Dear colleague,

Two oxidation steps that each obey the linear-parabolic law $dx/dt=B/(2x+A)$ leave a thickness that depends on their order unless their coefficients $A$ are equal. The thicker oxide results when the step with the larger $A$ comes last. I derive this for you in eight problems, the last of which treats your two steam steps.

My premises are these. The oxide is a planar film of thickness $x\ge 0$ on a thick substrate, and the oxidant crosses it in a quasi-steady state. The transport and reaction coefficients are positive, constant within a step, and fixed by that step's temperature and ambient, so the thickness is the film's sole memory of earlier steps. Nothing grows or is removed between steps, or during heating and cooling.

Starting from a thickness $x$, I write $x_{12}$ for the result of step 1 followed by step 2, and $x_{21}$ for the reverse order. Each step keeps its own duration $t_i>0$ in both orders. The order difference is

$$\Delta=x_{12}-x_{21}.$$

### Problem 1. The rate law

*The oxidant enters the film with a transfer coefficient $h$, diffuses with diffusivity $D$, and reacts at the substrate with a first-order rate constant $k$. Its concentration in oxide at equilibrium with the gas is $C^*$, and a unit volume of new oxide consumes $N$ oxidant molecules. Find $A$ and $B$.*

**Solution.** Let $C_s$ and $C_b$ be the concentrations at the surface and at the bottom of the film. In the quasi-steady state the three fluxes are equal:

$$J=h(C^*-C_s)=\frac{D}{x}(C_s-C_b)=kC_b .$$

The concentration drops $J/h$, $Jx/D$ and $J/k$ add up to $C^*$, so

$$J=\frac{C^*}{1/h+1/k+x/D}.$$

With $dx/dt=J/N$ this gives the Deal–Grove law

$$\frac{dx}{dt}=\frac{B}{2x+A},\qquad A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N}. \tag{1}$$

The length $A/2$ is the thickness at which the diffusion resistance $x/D$ equals the sum of the two boundary resistances.

### Problem 2. One step as a map

*Find the thickness $\varphi_i(x)$ after step $i$, and show how it and the increment $g_i(x)=\varphi_i(x)-x$ depend on the starting thickness.*

**Solution.** Define

$$q_i=B_it_i,\qquad u_i=2x+A_i ,$$

so that $q_i$ is an area and $u_i$ a length. Separating the variables in (1) and integrating from $x$ to $\varphi_i$ gives

$$\varphi_i^2-x^2+A_i(\varphi_i-x)=q_i . \tag{2}$$

Completing the square turns this into $(2\varphi_i+A_i)^2=u_i^2+4q_i$, whose positive solution is

$$\varphi_i(x)=\frac12\left[\sqrt{(2x+A_i)^2+4q_i}-A_i\right]. \tag{3}$$

Thus $B_i$ and $t_i$ enter through their product, and $\varphi_i(x)>x$. Differentiating (3) gives

$$\varphi_i'(x)=\frac{2x+A_i}{2\varphi_i+A_i},\qquad 0<\varphi_i'<1 .$$

Two properties follow. The map $\varphi_i$ is strictly increasing: a film that starts thicker ends thicker. The increment $g_i$ is strictly decreasing, because $g_i'=\varphi_i'-1<0$: a film that starts thicker gains less.

The two orders of a pair of steps are the compositions

$$x_{12}=\varphi_2(\varphi_1(x)),\qquad x_{21}=\varphi_1(\varphi_2(x)). \tag{4}$$

### Problem 3. Steps with equal $A$

*Show that two steps with $A_1=A_2=A$ commute, whatever their $B_i$ and $t_i$.*

**Solution.** By (3), step $i$ adds $4q_i$ to the quantity $(2x+A)^2$. It is the same quantity for both steps, and the two additions can be made in either order. Hence

$$x_{12}=x_{21}=\frac12\left[\sqrt{(2x+A)^2+4(q_1+q_2)}-A\right].$$

The pair acts as a single step with $q=q_1+q_2$.

Suppose that $C^*$ is proportional to the oxidant pressure (Henry's law) and that $D$, $k$ and $h$ do not depend on that pressure. Then (1) shows that pressure changes $B$ and leaves $A$ fixed. Under these premises you may exchange two steps that differ in pressure and duration but share the same oxidant and temperature.

### Problem 4. Short steps

*Find $\Delta$ to leading order in the durations when $A_1$ and $A_2$ are arbitrary.*

**Solution.** The binomial series of (3), valid for $4q_i<u_i^2$, gives

$$g_i(x)=\frac{q_i}{u_i}-\frac{q_i^2}{u_i^3}+O(q_i^3). \tag{5}$$

I split the final thickness into the increments that the steps would produce separately and a mixed term:

$$x_{12}=x+g_1(x)+g_2(x)+M_{12},\qquad M_{12}=g_2\big(x+g_1(x)\big)-g_2(x).$$

The same expression with the labels exchanged holds for $x_{21}$. The separate increments cancel in the difference, which leaves $\Delta=M_{12}-M_{21}$.

To lowest order $M_{12}=g_2'g_1$. Since $du_i/dx=2$, equation (5) gives $g_2'=-2q_2/u_2^2$ at that order, and so

$$M_{12}\simeq-\frac{2q_1q_2}{u_1u_2^2},\qquad M_{21}\simeq-\frac{2q_1q_2}{u_1^2u_2}.$$

Their difference has the factor $u_2-u_1=A_2-A_1$. The leading term of $\Delta$ is therefore

$$\Delta_0=\frac{2\,t_1t_2\,B_1B_2\,(A_2-A_1)}{(2x+A_1)^2\,(2x+A_2)^2}. \tag{6}$$

Both mixed terms are negative, because the oxide grown in the first step slows the second. By (1), an added thickness $\delta x$ lowers the rate of step $i$ by the fraction $2\,\delta x/u_i$ to first order. The step with the larger $A$ has the larger $u_i$ and is slowed by the smaller fraction, so less growth is lost when it comes last.

If the steps commute for all thicknesses and times, the coefficient of $t_1t_2$ in $\Delta$ must vanish, and (6) then requires $A_1=A_2$. With Problem 3, this condition is both necessary and sufficient.

### Problem 5. How short is short?

*Find the first correction to (6), and from it the small parameter of the expansion.*

**Solution.** Carry the Taylor expansion one term further, $M_{12}=g_2'g_1+\tfrac12g_2''g_1^2+\dots$, using

$$g_2'=-\frac{2q_2}{u_2^2}+\frac{6q_2^2}{u_2^4}+\dots,\qquad g_2''=\frac{8q_2}{u_2^3}+\dots$$

Through third order in the $q_i$ this gives

$$M_{12}=-\frac{2q_1q_2}{u_1u_2^2}+q_1^2q_2\left(\frac{2}{u_1^3u_2^2}+\frac{4}{u_1^2u_2^3}\right)+\frac{6q_1q_2^2}{u_1u_2^4}.$$

Subtract the same expression with the labels exchanged. The coefficient of $q_1^2q_2$ in $\Delta$ is

$$\frac{2}{u_1^3u_2^2}+\frac{4}{u_1^2u_2^3}-\frac{6}{u_1^4u_2}=-\frac{2(u_2-u_1)}{u_1^2u_2^2}\left(\frac{3}{u_1^2}+\frac{2}{u_1u_2}\right).$$

The coefficient of $q_1q_2^2$ follows by exchanging the labels and reversing the sign. Since $\Delta$ vanishes when either $q_i$ does, every term of its series contains the factor $q_1q_2$. For $A_1\ne A_2$ we can therefore write

$$\Delta=\Delta_0\left[1-\eta+O(q^2)\right],\qquad \eta=\frac{3q_1}{u_1^2}+\frac{3q_2}{u_2^2}+\frac{2(q_1+q_2)}{u_1u_2}, \tag{7}$$

where $O(q^2)$ stands for terms of second and higher degree in $q_1$ and $q_2$. By short steps I mean $\eta\ll1$. Because $\eta$ is positive, (6) overestimates the magnitude of $\Delta$ for sufficiently short steps, by the fraction $\eta$ to first order.

### Problem 6. Steps of any length

*Show that $\Delta$ has the sign of $A_2-A_1$ for every starting thickness and all positive durations.*

**Solution.** Let $y_1=\varphi_1(x)$ and $y_2=\varphi_2(x)$ be the intermediate thicknesses on the two routes. Apply (2) to both steps of a route and add. The squares of the intermediate thicknesses cancel:

$$x_{12}^2-x^2+A_1(y_1-x)+A_2(x_{12}-y_1)=q_1+q_2,$$

$$x_{21}^2-x^2+A_2(y_2-x)+A_1(x_{21}-y_2)=q_1+q_2 .$$

Define

$$L=(y_1-x)-(x_{21}-y_2)=g_1(x)-g_1(y_2),$$

which is the growth that step 1 loses by being run second. Subtracting the second route's equation from the first gives

$$\Delta\,(x_{12}+x_{21})+A_1L+A_2(\Delta-L)=0,$$

and hence

$$\Delta=\frac{(A_2-A_1)\,L}{x_{12}+x_{21}+A_2}. \tag{8}$$

No expansion has been used. Since $y_2>x$ and $g_1$ is strictly decreasing, $L$ is positive, and so is the denominator. Thus $\Delta$ has the sign of $A_2-A_1$. Steps with unequal $A$ fail to commute for every choice of starting thickness and positive durations, and the values of $B_1$ and $B_2$ cannot change which order gives more oxide.

The result extends to any finite set of steps. If two neighbouring steps have the larger $A$ first, exchanging them raises the thickness at the end of that pair. The later steps are increasing maps and preserve the gain. Repeating such exchanges shows that the order of increasing $A$ gives the thickest oxide, and by the reverse argument the order of decreasing $A$ gives the thinnest.

### Problem 7. The size of the effect for long steps

*Bound $|\Delta|$, and find its limit when both durations grow at a fixed ratio $r=q_1/q_2$.*

**Solution.** Because $g_1(y_2)>0$, we have $L<g_1(x)\le y_1$. Both final thicknesses exceed $y_1$: the first because $x_{12}=\varphi_2(y_1)>y_1$, the second because $x_{21}=\varphi_1(y_2)>\varphi_1(x)=y_1$. The denominator of (8) therefore exceeds $2y_1$, and for $A_1\neq A_2$

$$|\Delta|<\tfrac12\,|A_2-A_1| . \tag{9}$$

Now let $q_1$ and $q_2$ grow with $x$, $A_1$, $A_2$ and $r$ fixed. By (3), up to terms that stay bounded, $y_1$ is $\sqrt{q_1}$, $y_2$ is $\sqrt{q_2}$, and both final thicknesses are $\sqrt{q_1+q_2}$. In the same sense $L$ is $\sqrt{q_1}+\sqrt{q_2}-\sqrt{q_1+q_2}$. The bounded terms drop out of the ratio in (8), leaving

$$\Delta_\infty=\frac{A_2-A_1}{2}\left(\frac{1+\sqrt r}{\sqrt{1+r}}-1\right). \tag{10}$$

The order difference thus starts in proportion to $t_1t_2$ and tends to a constant that does not depend on the starting thickness. The film keeps growing, so $\Delta$ as a fraction of the final thickness tends to zero.

### Problem 8. Your two steam steps

*The starting oxide is 300 nm thick. Step 1 is steam at 900 °C and step 2 is steam at 1100 °C. Take a model oxide with these assumed parameters: $A_1$ = 500 nm and $B_1$ = 50 nm²/s for step 1, and $A_2$ = 100 nm and $B_2$ = 150 nm²/s for step 2. (a) Which order gives the thicker film? (b) Compare (6) with the full difference for the durations in the table below. (c) For the third pair of durations, what mismatch between the starting oxides of two wafers would cancel the effect?*

**Solution.** All the numbers that follow belong to this model, since they rest on the assumed coefficients.

(a) Here $A_2<A_1$, so (8) gives $\Delta<0$. The film is thicker when you run the 1100 °C step first and the 900 °C step last, whatever the two durations. By (9), the advantage stays below 200 nm.

(b) At the starting thickness, $u_1$ = 1100 nm and $u_2$ = 700 nm. Equation (6) becomes $\Delta_0=Kt_1t_2$, with $K$ = −1.01 × 10⁻⁵ nm/s². In the table, $x_{12}$, $x_{21}$ and $\Delta$ come from (3) and (4), $\Delta_0$ from (6), and $\eta$ from (7).

| $t_1$ (s) | $t_2$ (s) | $x_{12}$ (nm) | $x_{21}$ (nm) | $\Delta$ (nm) | $\Delta_0$ (nm) | $\eta$ |
|---|---|---|---|---|---|---|
| 60 | 10 | 304.8405 | 304.8464 | −0.00590 | −0.00607 | 0.0283 |
| 600 | 100 | 346.041 | 346.510 | −0.468 | −0.607 | 0.283 |
| 3600 | 600 | 528.49 | 535.42 | −6.93 | −21.9 | 1.70 |
| 18000 | 3000 | 1069.8 | 1097.3 | −27.5 | −546 | 8.49 |

The first row is in the short-step range. There $\Delta/\Delta_0$ = 0.9723, against $1-\eta$ = 0.9717 from (7). In the third row $\eta$ exceeds one, and (6) overestimates the magnitude by a factor of 3.15. In the fourth row $|\Delta_0|$ exceeds the bound (9). For these last two recipes you need the full maps (3).

All four rows have $r$ = 2. At that ratio, (10) gives a long-time limit of −78.8 nm.

The full $|\Delta|$ bends away from the straight line of $|\Delta_0|$ as $\eta$ approaches one and then levels off toward $|\Delta_\infty|$, while (6) keeps growing as $t_1t_2$. The figure shows both against $t_1$ on logarithmic axes, for a starting oxide of 300 nm and with $t_2$ scaled to keep $r$ = 2. The points are the four rows of the table, and the vertical line marks $\eta=1$, at $t_1$ = 2100 s.

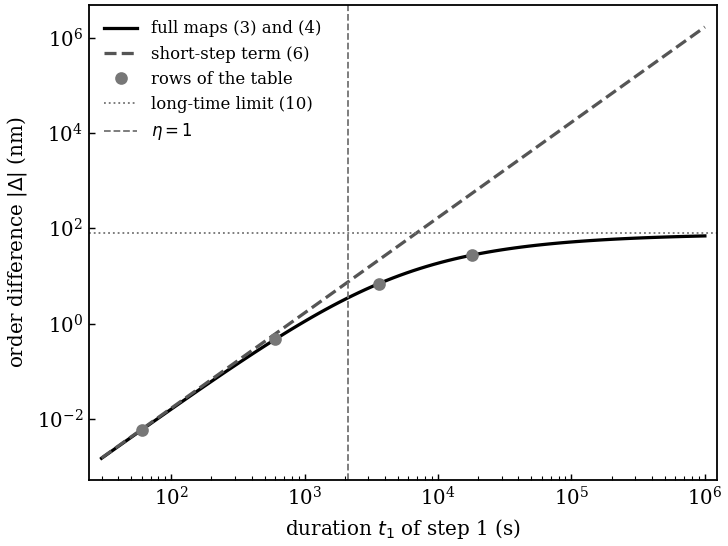

Equation (8) accounts for the third row as follows. Run first, the 900 °C step adds 144.62 nm. Run second, it starts on 410.98 nm and adds 124.45 nm, so $L$ = 20.18 nm. The denominator of (8) is 1163.9 nm, which gives $\Delta$ = −6.93 nm, as in the table.

(c) Let the wafer that receives the hot step first start at 300 nm and end at $x_{21}$ = 535.42 nm. The wafer that receives the cooler step first reaches the same final thickness if it starts at

$$x^*=\varphi_1^{-1}\big(\varphi_2^{-1}(x_{21})\big).$$

By (2), each inverse map is (3) with $q_i$ replaced by $-q_i$. This gives $x^*$ = 310.2 nm, an excess of 10.2 nm over the other wafer. Since the maps are increasing, a smaller excess leaves the hot-first wafer the thicker of the two, and a larger excess reverses the comparison.

For 3600 s at 900 °C and 600 s at 1100 °C, the model therefore predicts that your hot-first wafer ends 6.93 nm thicker when both wafers start at 300 nm, and that it remains the thicker one as long as the other wafer's starting oxide exceeds its own by less than 10.2 nm.